Mobility-limited Schottky emission in an insulating film

Result

I treat electrons that leave a metal cathode, cross the image-force barrier and drift through an insulator. When the drift step is slower than thermionic injection, the barrier top lies much nearer to the cathode than to the anode, and the barrier lowering Δφ is large compared with kB T, the current density is

J = q Nc μ F √(2 kB T/(π Δφ)) exp[−(φ − Δφ)/(kB T)], Δφ = √(q³F/(4πε)).

Since Δφ grows as √F, the prefactor grows as F^(3/4). At fixed temperature, ln(J/F^(3/4)) against √F is a straight line with the Schottky slope √(q³/(4πε))/(kB T).

Conventions and model

q is the positive elementary charge, F the magnitude of the applied field and J the magnitude of the electron current density. The cathode surface is at x = 0, the film fills 0 < x < L, and the field drives electrons towards +x. Energies are counted from the cathode Fermi level. φ is the barrier before image lowering, Nc the effective density of states, μ the mobility, and ε the permittivity that governs the image force.

I keep the cathode's image force and a uniform field F = V/L. The band edge divided by kB T is

U(x) = φ/(kB T) − a/x − b x, a = q²/(16πε kB T), b = qF/(kB T).

Setting U′ = a/x² − b to zero puts the top at x_m = √(a/b). There a/x_m = b x_m = √(ab), so the barrier is lowered by 2√(ab) in units of kB T. I call this number s:

s = 2√(ab) = Δφ/(kB T), x_m = s/(2b).

My numerical case is a model Pt/(Ba,Sr)TiO₃/Pt film with L = 30 nm, T = 425 K and V = 2 V. I assume an image-force relative permittivity of 5.5, a barrier φ = 1.1 eV, a mobility of 0.01 cm²/(V s) and an effective mass of 1 free-electron mass. The currents and fitted permittivities below belong to this model. It has F = 66.7 MV/m, Δφ = 0.132 eV, s = 3.61 and x_m = 0.991 nm.

Route 1: integrate the drift-diffusion equation

I write the particle flux Γ = J/q as diffusion plus drift. With the Einstein relation D = μ kB T/q,

Γ = −D (dn/dx + n dU/dx).

Multiplying by e^U turns the bracket into a total derivative:

Γ e^U = −D d(n e^U)/dx.

In steady state Γ does not depend on x, so I can integrate across the film. For a nondegenerate band, n e^U = Nc exp[E_F(x)/(kB T)], where E_F is the electron quasi-Fermi level. Fast injection pins E_F to the cathode level at x = 0. At the anode E_F = −qV. Hence

Γ ∫₀ᴸ e^U dx = D Nc [1 − e^(−qV/(kB T))].

For qV ≫ kB T I drop the exponential in the bracket. I also extend the integral to infinity. The added piece of the integral, without its common factor e^(φ/(kB T)), is smaller than e^(−bL)/b, because the image term lowers U. Relative to the whole integral this bound is 2.7 × 10⁻²³ in the model film.

Now I put x = x_m y. Since a/x_m = b x_m = s/2,

∫₀^∞ exp(−a/x − b x) dx = x_m ∫₀^∞ exp[−(s/2)(y + 1/y)] dy = 2 x_m K₁(s) = (s/b) K₁(s),

where K₁ is the modified Bessel function of the second kind. With D b = μF the current is

J = q Nc μ F exp[−φ/(kB T)] / [s K₁(s)].

This holds for any positive s under the stated premises, provided e^(−qV/(kB T)) ≪ s K₁(s), which makes the added piece small beside the whole integral. Two limits follow.

- For s → 0, s K₁(s) → 1, and J = q Nc μ F exp[−φ/(kB T)], the drift current without image lowering.
- For s → ∞, K₁(s) → √(π/(2s)) e^(−s), and J = q Nc μ F √(2/(πs)) exp[−φ/(kB T) + s]. With s = Δφ/(kB T) this is the stated result.

At x_m the image force cancels the applied force, so the current there is carried by diffusion. Since n e^U falls from its equilibrium value at the cathode, the density at the top is below its equilibrium value. Integrating the same equation from x_m outwards gives

n(x_m)/n_eq(x_m) = ∫ e^U dx from x_m to ∞, divided by ∫ e^U dx from 0 to ∞.

In the model film this ratio is 0.692. Because the net force vanishes at x_m, I cannot obtain J by multiplying the density at the top by qμF.

Route 2: count the electrons that escape

Here I use no differential equation for the density. I let each electron hop along planes x_j = j d, with j = 1 … M, and I let plane 0 stand for the metal. An electron that reaches plane M is collected.

Per unit area, plane j holds N_j = Nc d exp(−U_j) electrons in equilibrium with the cathode. I take the hopping rates between neighbours inside the film as

j → j+1: w exp[(U_j − U_(j+1))/2]
j+1 → j: w exp[(U_(j+1) − U_j)/2].

The equilibrium traffic on a link is then the same in both directions:

g_j = Nc d w exp[−(U_j + U_(j+1))/2].

The metal sends R₀ electrons per unit area and time onto plane 1. Detailed balance makes each electron on plane 1 return at the rate R₀/N₁, so I set g₀ = R₀.

Let P_j be the probability that an electron on plane j is collected before it returns to the metal. Then P₀ = 0 and P_M = 1. Conditioning on the next hop and multiplying by N_j gives

g_j (P_(j+1) − P_j) = g_(j−1) (P_j − P_(j−1)).

Both sides equal one constant K. Summing P_(j+1) − P_j = K/g_j over all links gives K Σ 1/g_j = 1. The collected flux is the injected flux times the escape probability from plane 1:

Γ = R₀ P₁ = g₀ (P₁ − P₀) = K.

Therefore

1/Γ = 1/R₀ + Σ 1/g_j, with j from 1 to M−1.

Injection and transport add like resistances in series. If 1/R₀ is small beside the sum, transport sets the current.

To express w through the mobility, I consider hops in a uniform field. The mean velocity is 2 w d sinh[qFd/(2 kB T)]. As d → 0 at fixed w d², it tends to w d² qF/(kB T). Equating this to μF gives w d² = μ kB T/q. In the same limit the transport sum becomes

Σ 1/g_j → [q/(μ kB T Nc)] ∫ e^U dx.

I evaluate the integral by Laplace's method at the barrier top. There U″(x_m) = −2a/x_m³ = −s/x_m², so for large s

∫ e^U dx → exp[φ/(kB T) − s] x_m √(2π/s).

With x_m = s kB T/(2qF), the transport-limited current is

J = q μ kB T Nc exp[−φ/(kB T) + s] √(s/(2π)) · 2qF/(s kB T) / q
= q Nc μ F √(2/(πs)) exp[−(φ − Δφ)/(kB T)].

This is the result of Route 1 at large s.

When is drift the slower step?

For a Maxwellian electron gas the one-way flux through a plane is v_R Nc e^(−U), with v_R = √(kB T/(2π m*)). Taking this as R₀ at plane 1, I have U₁ ≤ U(x_m), so q R₀ is at least

J_T = q Nc v_R exp[−(φ − Δφ)/(kB T)],

the thermionic current over the barrier top. By the series formula, J lies between J_d/(1 + J_d/J_T) and J_d, where J_d is the transport-limited current. The condition J_d ≪ J_T is thus sufficient for transport to set the current, J ≈ J_d. From the Bessel form,

J_d/J_T = μF/[v_R s e^s K₁(s)].

The model film gives J_d/J_T = 8.0 × 10⁻⁴, so it meets the condition. Its current density is 5.77 × 10⁻⁸ A/cm² from the Bessel form and 6.32 × 10⁻⁸ A/cm² from the large-s form.

Which plot carries the slope?

Let β = √(q³/(4πε)), so that Δφ = β√F. Differentiating the Bessel form at fixed temperature gives

d ln J/d√F = [β/(kB T)] [2/s + K₀(s)/K₁(s)].

Dividing J by F removes 2/s from the second bracket. Dividing by F^(3/4) removes 3/(2s). Dividing by T² removes nothing, because T is fixed. If I read a local slope as β/(kB T), the permittivity I infer is ε divided by the square of the slope ratio. For the model film:

Plotted against √F | slope ÷ β/(kB T) | inferred relative permittivity
ln(J/T²) | 1.44 | 2.66
ln(J/F) | 0.884 | 7.03
ln(J/F^(3/4)) | 1.02 | 5.26

The input was 5.5, and the last row comes nearest to it.

The permittivity inferred from ln(J/F^(3/4)) stays closest to the input value across the whole plotted field range, while the other two readings approach it more slowly from opposite sides. The curves show the local readings from the Bessel form against F, with T = 425 K and the input permittivity 5.5 held fixed; the vertical line marks the field of the model film.

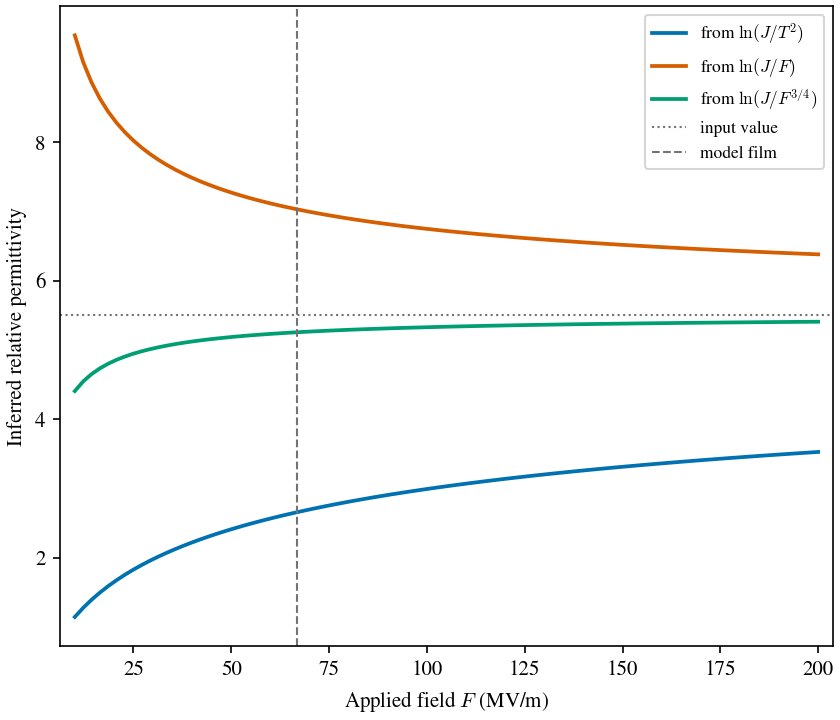

The temperature plot behaves differently. Inserting Nc = 2(2π m* kB T/h²)^(3/2) into the large-s result gives

J = 8π q μ F (m*)^(3/2) (kB T)² / (h³ √Δφ) · exp[−(φ − Δφ)/(kB T)].

If μ, m*, φ and ε do not depend on temperature, ln(J/T²) against 1/T at fixed F has the slope −(φ − Δφ)/kB. The thermionic current J_T has the same slope in this plot, since q Nc v_R = 4π q m* kB² T²/h³. The power of T therefore does not separate the two limits under these premises. The power of F does: J_T has no field-dependent prefactor, while the drift-limited current carries F^(3/4).

What each route assumes

Both routes assume a uniform field, the image force of the cathode alone, one constant ε, a nondegenerate band, a uniform temperature and a mobility independent of position and field. Both leave out trapping, space charge and tunnelling, and both take qV ≫ kB T and e^(−qV/(kB T)) ≪ s K₁(s).

Route 1 also assumes that a local mobility, the Einstein relation and a quasi-Fermi level hold at each point, including the region within x_m of the metal. Fast injection enters as a boundary condition. The route gives the current for any s, and the F^(3/4) law follows for s ≫ 1.

Route 2 assumes independent electrons, nearest-neighbour hops without memory, detailed balance and a hop length small compared with x_m. The Einstein relation comes out of the hopping rates. Injection enters as an explicit link, which yields the condition for drift control. Laplace's method requires s ≫ 1.